# End-state splitting in a dimerised silicon guide array

Take $N$ dimers of identical, lossless strip guides. Alternating gaps give positive nearest-neighbour couplings: $t_1$ inside a dimer and $t_2$ between dimers. With fields varying as $e^{i\beta z}$ and $E=\beta-\beta_0$ measured from the single-guide propagation constant $\beta_0$,

$$E a_n=t_1b_n+t_2b_{n-1},\qquad E b_n=t_1a_n+t_2a_{n+1},\qquad b_0=a_{N+1}=0.$$

## Dimensional analysis

$E$, $t_1$ and $t_2$ are inverse lengths, so the splitting of the innermost pair $\pm E$ is

$$\Delta=2t_2F(r,N),\qquad r=t_1/t_2.$$

Try $a_n=(-1)^n\sinh[(N+1-n)\kappa]$ and $b_n=\pm(-1)^n\sinh(n\kappa)$. Both sides of the first equation obey the same second-order recurrence in $n$, so matching at $n=1$ and $n=N+1$ suffices; the second equation is its mirror image. This gives

$$r=\frac{\sinh N\kappa}{\sinh (N+1)\kappa},\qquad F=\frac{\sinh\kappa}{\sinh (N+1)\kappa},\qquad F^2=1+r^2-2r\cosh\kappa.$$

## Where the crossover lies

As $\kappa$ rises from 0, $r$ falls from $N/(N+1)$ to 0. Real $\kappa$, hence a pair localised at the ends, requires

$$r<r_c=\frac{N}{N+1},\qquad\text{or}\qquad N>\frac{r}{1-r}.$$

Expanding $r$ and $F$ to order $\kappa^2$ and eliminating $\kappa^2$ gives, near $r_c$,

$$F\simeq\frac1{N+1}-\frac{N+2}{2N+1}(r_c-r).$$

## Regimes

**Long chain, fixed $r<1$.** Put $q=e^{-\kappa}$. Then

$$r=q\frac{1-q^{2N}}{1-q^{2N+2}},\qquad F=\frac{q^N(1-q^2)}{1-q^{2N+2}}.$$

To first order in $r^{2N}$, $q\simeq r[1+(1-r^2)r^{2N}]$, so

$$\Delta\simeq2t_2r^N(1-r^2)\left\{1+r^{2N}[N-(N+1)r^2]\right\}.$$

The end-state amplitude on its own sublattice changes by $-r$ per cell as $N\to\infty$.

**Small $r$, fixed $N$.** For $N\ge2$, $\Delta\simeq2t_2r^N(1-r^2)$. For $N=1$, $\Delta=2t_1$.

**Equal couplings, $r=1$.** Set $\kappa=ik$. The first condition gives $k=\pi/(2N+1)$, so

$$\Delta=4t_2\sin\frac{\pi}{4N+2}\simeq\frac{\pi t_2}{N}\left(1-\frac1{2N}\right)\quad(N\gg1).$$

The exponential law has become a power law.

**Large $r$, fixed $N$.** Now $k\to\pi/(N+1)$, and expanding $F^2$ gives

$$\Delta\simeq2\left[t_1-t_2\cos\frac{\pi}{N+1}\right].$$

## Numbers at 1550 nm

Model the coupling across a gap $g$ as $t=t_0e^{-\gamma g}$, with assumed $t_0$ = 2500 cm⁻¹ and $\gamma$ = 0.008 nm⁻¹. Take $N$ = 4 and an outer gap $g_2$ = 200 nm, so $t_2$ = 505 cm⁻¹. Since $r=e^{-\gamma(g_1-g_2)}$, localisation requires

$$g_1-g_2>\frac1\gamma\ln\left(1+\frac1N\right),$$

which is 27.9 nm here. Diagonalising the coupling matrix gives:

| Inner gap $g_1$ (nm) | $r$ | $\Delta$, matrix (cm⁻¹) | $2t_2r^N(1-r^2)$ (cm⁻¹) | With correction (cm⁻¹) |
|---|---|---|---|---|
| 250 | 0.670 | 123 | 112 | 120 |
| 300 | 0.449 | 33.0 | 32.8 | 33.0 |
| 400 | 0.202 | 1.61 | 1.61 | 1.61 |

For the middle row, the effective-index splitting $\lambda\Delta/2\pi$ is 8.14 × 10⁻⁴. The sum of the two end modes occupies the $a$ guides alone; their phase difference $\Delta z$ moves it to the $b$ guides after $\pi/\Delta$ = 0.952 mm. In the long-chain limit, each added dimer multiplies this transfer length by $1/r$.

The splitting $\Delta$ is plotted on a logarithmic scale against the inner gap $g_1$, with $N$ = 4, $g_2$ = 200 nm, $t_0$ = 2500 cm⁻¹ and $\gamma$ = 0.008 nm⁻¹ held fixed. At wide inner gaps the leading long-chain law $2t_2r^N(1-r^2)$ coincides with the matrix result. As $g_1$ shrinks it falls below that result, and near the localisation threshold at 228 nm it turns over while the true splitting keeps rising.

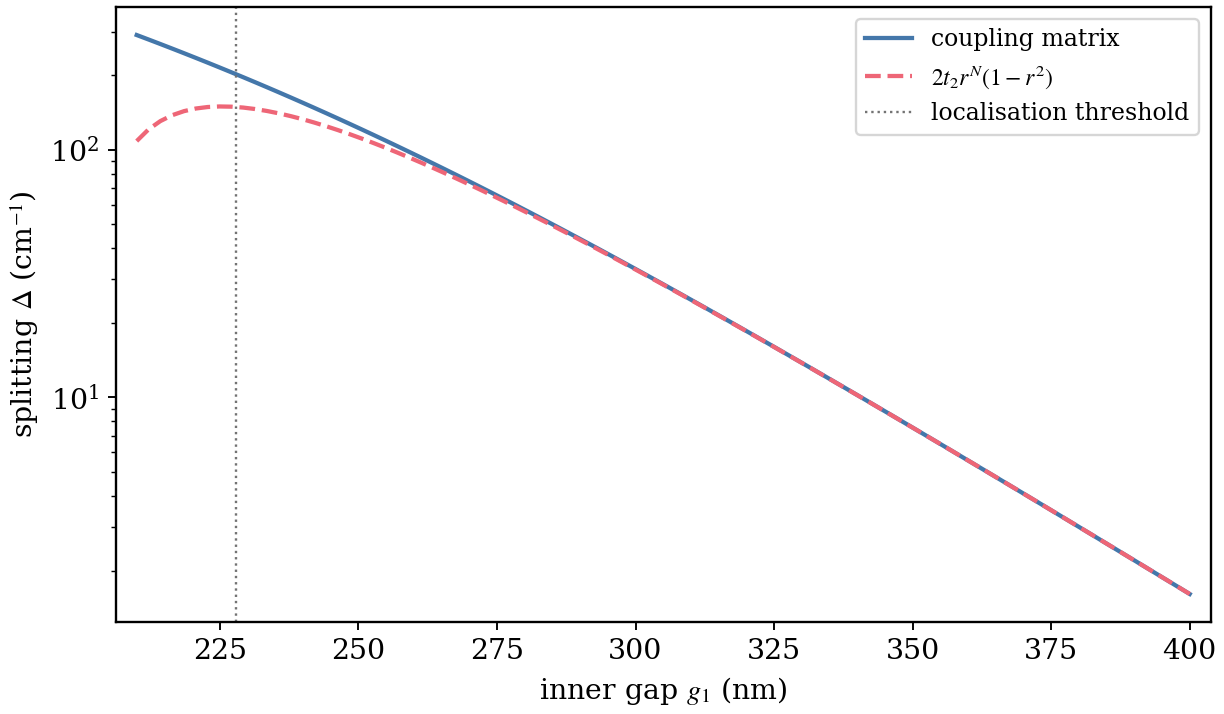

